# Probe-placement error on a Ru and Ta cap at short pitch

**Result.** Four in-line probes, nominal pitch $x$, current through the outer pair, voltage across the inner pair. Each probe has an independent position error along the line, with zero mean and standard deviation $s$. When the probes sense a single sheet, the measured resistance has, to first order in $s/x$, the relative standard deviation

$$\frac{\sigma_R}{R_0}=\frac{\sqrt5}{2\ln 2}\,\frac{s}{x}.$$

The prefactor is 1.613. The sheet resistance does not appear.

## Conventions

- Probes 1, 2, 3, 4 sit nominally at $0,\,x,\,2x,\,3x$. Probe $i$ is displaced by $\delta_i$, positive from 1 towards 4.
- Current $I$ enters at probe 1 and leaves at probe 4. $V=\phi(2)-\phi(3)$ and $R=V/I$. $R_0$ is $R$ at nominal positions.
- The junction stack is two conducting sheets separated by a tunnel barrier. The top sheet is the cap, Ru and Ta in parallel, and it is taken as the whole conductor above the barrier. Its sheet resistance is $R_T$. The sheet below the barrier has $R_B$.
- $Z$ is the resistance–area product of the barrier, in Ω cm².
- Each sheet has one potential through its thickness. The sheets extend without edges. The contacts are points.

## Derivation 1: two sheets, gap statistics, then the short-pitch limit

**Step 1. Current balance.** Feed $I$ into the top sheet at the origin. The current density crossing the barrier downwards is $u/Z$, with $u=\phi_T-\phi_B$. Conservation in each sheet gives

$$-\frac{\nabla^2\phi_T}{R_T}=I\,\delta^2(\mathbf r)-\frac{u}{Z},\qquad -\frac{\nabla^2\phi_B}{R_B}=\frac{u}{Z}.$$

**Step 2. Decouple.** Multiply by $R_T$ and $R_B$ respectively and subtract:

$$\nabla^2u=\frac{u}{\lambda^2}-R_TI\,\delta^2(\mathbf r),\qquad \lambda=\sqrt{\frac{Z}{R_T+R_B}}.$$

The solution that decays at large $r$ is $u=(R_TI/2\pi)\,K_0(r/\lambda)$, with $K_n$ the modified Bessel function of the second kind.

Adding the two balances removes the barrier current. With $w=\phi_T/R_T+\phi_B/R_B$,

$$\nabla^2w=-I\,\delta^2(\mathbf r),\qquad w=-\frac{I}{2\pi}\ln\frac{r}{r_0}.$$

The length $r_0$ drops out once source and sink are combined.

**Step 3. Top potential.** Since $w=\phi_T(1/R_T+1/R_B)-u/R_B$,

$$\phi_T=\frac{PI}{2\pi}\,G(r),\qquad G(r)=-\ln\frac{r}{r_0}+\beta K_0(r/\lambda),$$

$$P=\frac{R_TR_B}{R_T+R_B},\qquad \beta=\frac{R_T}{R_B}.$$

**Step 4. Four probes.** Let the gaps be $a$ (1 to 2), $b$ (2 to 3) and $c$ (3 to 4). Superpose the source at 1 and the sink at 4:

$$R=\frac{P}{2\pi}\left[G(a)+G(c)-G(a+b)-G(b+c)\right],$$

$$R_0=\frac{P}{\pi}\left[G(x)-G(2x)\right].$$

**Step 5. Linearise in the gaps.** Define $h(r)=-G'(r)=1/r+(\beta/\lambda)K_1(r/\lambda)$, and write $h_1=h(x)$, $h_2=h(2x)$. Then

$$\delta R=\frac{P}{2\pi}\left[-(h_1-h_2)(\delta a+\delta c)+2h_2\,\delta b\right].$$

**Step 6. Gap covariance.** Adjacent gaps share a probe, so their errors are correlated. From $\delta a=\delta_2-\delta_1$, $\delta b=\delta_3-\delta_2$, $\delta c=\delta_4-\delta_3$,

$$C=s^2\begin{pmatrix}2&-1&0\\-1&2&-1\\0&-1&2\end{pmatrix}.$$

With $p=h_1-h_2$ and $q=2h_2$, the weight vector is $(-p,\,q,\,-p)$. The variance of the bracket in Step 5 is

$$s^2(4p^2+2q^2+4pq)=4s^2(h_1^2+h_2^2).$$

Divide its square root, times $P/2\pi$, by $R_0$:

$$\frac{\sigma_R}{R_0}=s\,\frac{\sqrt{h_1^2+h_2^2}}{G(x)-G(2x)}.$$

This holds at any ratio $x/\lambda$, to first order in the displacements.

**Step 7. Short pitch.** Let $z=x/\lambda\to0$. Then $K_0(z)-K_0(2z)\to\ln2$ and $zK_1(z)\to1$, so

$$G(x)-G(2x)\to(1+\beta)\ln2,\qquad xh_1\to1+\beta,\qquad xh_2\to\frac{1+\beta}{2}.$$

The factor $1+\beta$ cancels in the relative error:

$$\frac{\sigma_R}{R_0}\to\frac{s}{x}\,\frac{\sqrt{1+1/4}}{\ln2}=\frac{\sqrt5}{2\ln2}\,\frac{s}{x}.$$

In the resistance itself it survives. Because $P(1+\beta)=R_T$, the limit is $R_0\to R_T\ln2/\pi$. The barrier and the lower sheet have dropped out, and the probes sense the cap alone.

**Other end.** For $z\to\infty$ the Bessel terms vanish. Then $R_0\to P\ln2/\pi$, the value for both sheets in parallel, and the relative error has the same form. Both single-sheet limits share one prefactor.

## Derivation 2: isolated cap, electric field and reciprocity

Here the cap is a single sheet from the outset, and no current crosses the barrier. No potential function is differentiated with respect to the gaps. Each probe's effect is read from a field.

**Step 1. Field of one contact.** Current $I$ spreads over a circle of circumference $2\pi r$. The sheet current density is $I/2\pi r$, and the radial field is $E=IR_T/2\pi r$.

**Step 2. Nominal voltage.** Between probes 2 and 3, at distance $y$ from probe 1, the fields of source and sink both point towards probe 4:

$$V_0=\frac{IR_T}{2\pi}\int_x^{2x}\left(\frac1y+\frac1{3x-y}\right)dy=\frac{IR_T\ln2}{\pi}.$$

**Step 3. Move a voltage probe.** The field at probe 2, and by symmetry at probe 3, is

$$E_2=E_3=\frac{IR_T}{2\pi}\left(\frac1x+\frac1{2x}\right)=\frac{3IR_T}{4\pi x}.$$

The potential falls along the field, so $\delta V=-E_2\delta_2+E_3\delta_3$.

**Step 4. Reciprocity.** Let $\phi$ belong to current $I$ in at 1 and out at 4. Let $\phi'$ belong to current $I$ in at 2 and out at 3. Set both to zero at infinity. Green's identity reads

$$\int(\phi'\nabla^2\phi-\phi\nabla^2\phi')\,dA=\oint(\phi'\partial_n\phi-\phi\,\partial_n\phi')\,dl.$$

The potential of a source–sink pair falls as $1/r$ or faster, and its gradient as $1/r^2$ or faster. On a circle of radius $r$ the right side therefore falls at least as $1/r^2$ and vanishes as the circle grows. The left side equals

$$R_TI\left\{[\phi(2)-\phi(3)]-[\phi'(1)-\phi'(4)]\right\}.$$

Hence $V=V'$, with $V'=\phi'(1)-\phi'(4)$, for any placement of the four probes.

**Step 5. Move a current probe.** By reciprocity, moving probe 1 or 4 changes $V$ as it changes $V'$. In the swapped arrangement the outer probes read voltage. Counting fields positive towards probe 4,

$$E'_1=\frac{IR_T}{2\pi}\left(-\frac1x+\frac1{2x}\right)=-\frac{IR_T}{4\pi x},$$

$$E'_4=\frac{IR_T}{2\pi}\left(\frac1{2x}-\frac1x\right)=-\frac{IR_T}{4\pi x}.$$

So $\delta V'=-E'_1\delta_1+E'_4\delta_4=(IR_T/4\pi x)(\delta_1-\delta_4)$.

**Step 6. Add.** To first order the four displacements act separately:

$$\delta V=\frac{IR_T}{4\pi x}\left(\delta_1-3\delta_2+3\delta_3-\delta_4\right).$$

Independent errors add in squares, and $1+9+9+1=20$:

$$\frac{\sigma_V}{V_0}=\frac{\sqrt{20}\,s}{4\pi x}\cdot\frac{\pi}{\ln2}=\frac{\sqrt5}{2\ln2}\,\frac sx.$$

At fixed $I$ this is also $\sigma_R/R_0$.

**Reading the weights $(1,-3,3,-1)$.**

- Their sum is zero. A common shift of all probes has no effect.
- Weighted by the nominal positions $0,1,2,3$ the sum is $-3+6-3=0$. A uniform stretch of the array has no effect in first order.
- The inner probes carry $18/20=9/10$ of the variance.

## Numbers for a model cap

The layer values below are assumed, so the outcomes belong to the model stack.

| Quantity | Value | Status |
|---|---|---|
| Ru layer, sheet resistance | 40 Ω | assumed |
| Ta layer, sheet resistance | 400 Ω | assumed |
| Lower sheet, $R_B$ | 10 Ω | assumed |
| Barrier, $Z$ | 0.001 Ω cm² | assumed |
| Pitch, $x$ | 1500 nm | given |
| Position error, $s$ | 20 nm | given |

**Cap and length scale.** The parallel layers give $R_T$ = 36.4 Ω. The transfer length is $\lambda$ = 46.4 µm, so $x/\lambda$ = 0.0323.

**Two-sheet formula against its short-pitch limit.**

| Quantity | Two sheets | Cap alone |
|---|---|---|
| $R_0$ | 7.997 Ω | 8.023 Ω |
| $\sigma_R/R_0$ | 2.152 % | 2.151 % |

Each pair agrees to better than one percent of its value. The sheet resistance inferred from $R_T=\pi R/\ln2$ inherits the relative placement error unchanged.

The scaled relative error $(\sigma_R/R_0)(x/s)$ is plotted against $x/\lambda$ for the model stack, with $\beta$ fixed at 3.64. It approaches the single-sheet prefactor 1.613 at both ends and rises above it where the pitch is comparable with $\lambda$. The given pitch lies on the flat short-pitch side.

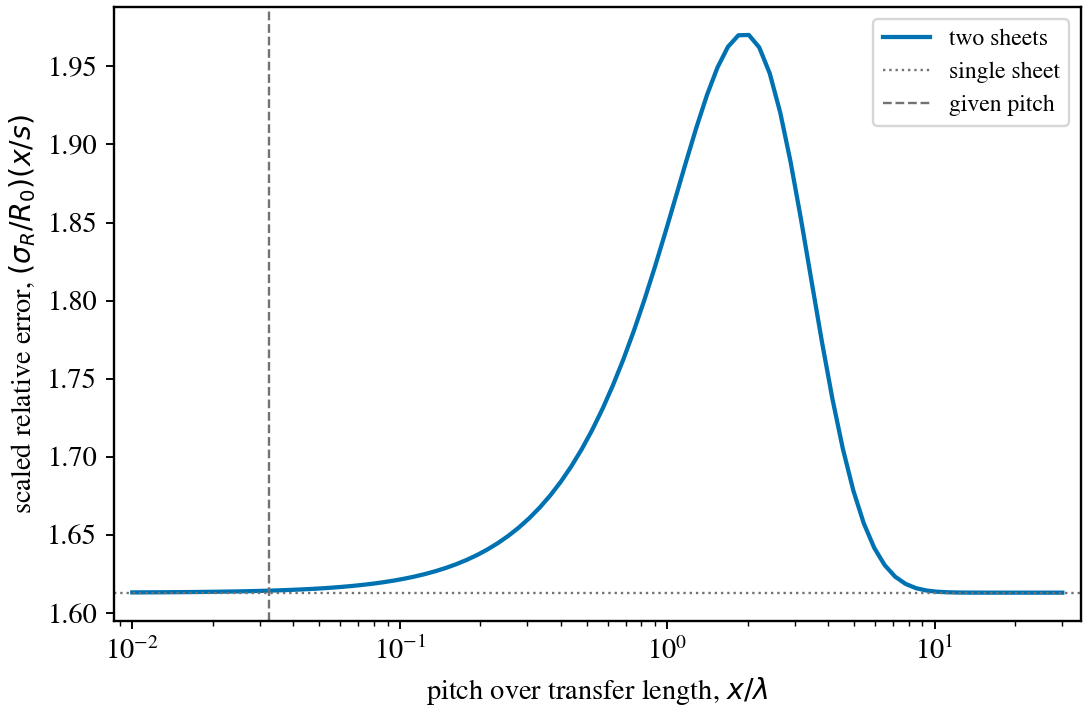

**One displaced probe.** Move probe 2 alone by $+s$ on the isolated cap. The linear weight gives a relative change $-3s/(4x\ln2)$ = −1.443 %. The undifferentiated logarithm,

$$\frac{1}{\ln4}\ln\frac{2x\,(2x-s)}{(x+s)\,x}-1,$$

gives −1.438 %.

**Choosing the pitch.** Solve the result for $x$ at a target relative error $\varepsilon$:

$$x=\frac{\sqrt5\,s}{2\varepsilon\ln2}.$$

For $\varepsilon$ = 1 % this gives 3230 nm. The longer pitch also lets more current through the barrier. Measure this by the fraction by which $R_0$ lies below $R_T\ln2/\pi$. It rises from 0.321 % at the given pitch to 1.17 % at the longer one. In this model, the step that reduces the random placement error increases a systematic one.

## What each route assumes

**Both routes**

- Ohmic, homogeneous, isotropic sheets without edges.
- Point contacts, and voltage probes that draw no current.
- Position errors along the line, uncorrelated, with zero mean and equal standard deviation $s$.
- First order in $s/x$.

**Derivation 1**

- An ohmic barrier with uniform $Z$, and a lower sheet with finite $R_B$.
- Superposition of the source and sink potentials.
- The limit $x/\lambda\to0$, taken after linearising in the displacements. That the probes sense the cap alone is then a consequence.

**Derivation 2**

- No current through the barrier. That the probes sense the cap alone is a premise.
- Reciprocity, proved above for a uniform scalar sheet resistance and potentials that vanish at infinity.
- No barrier model, no Bessel functions and no gap covariance.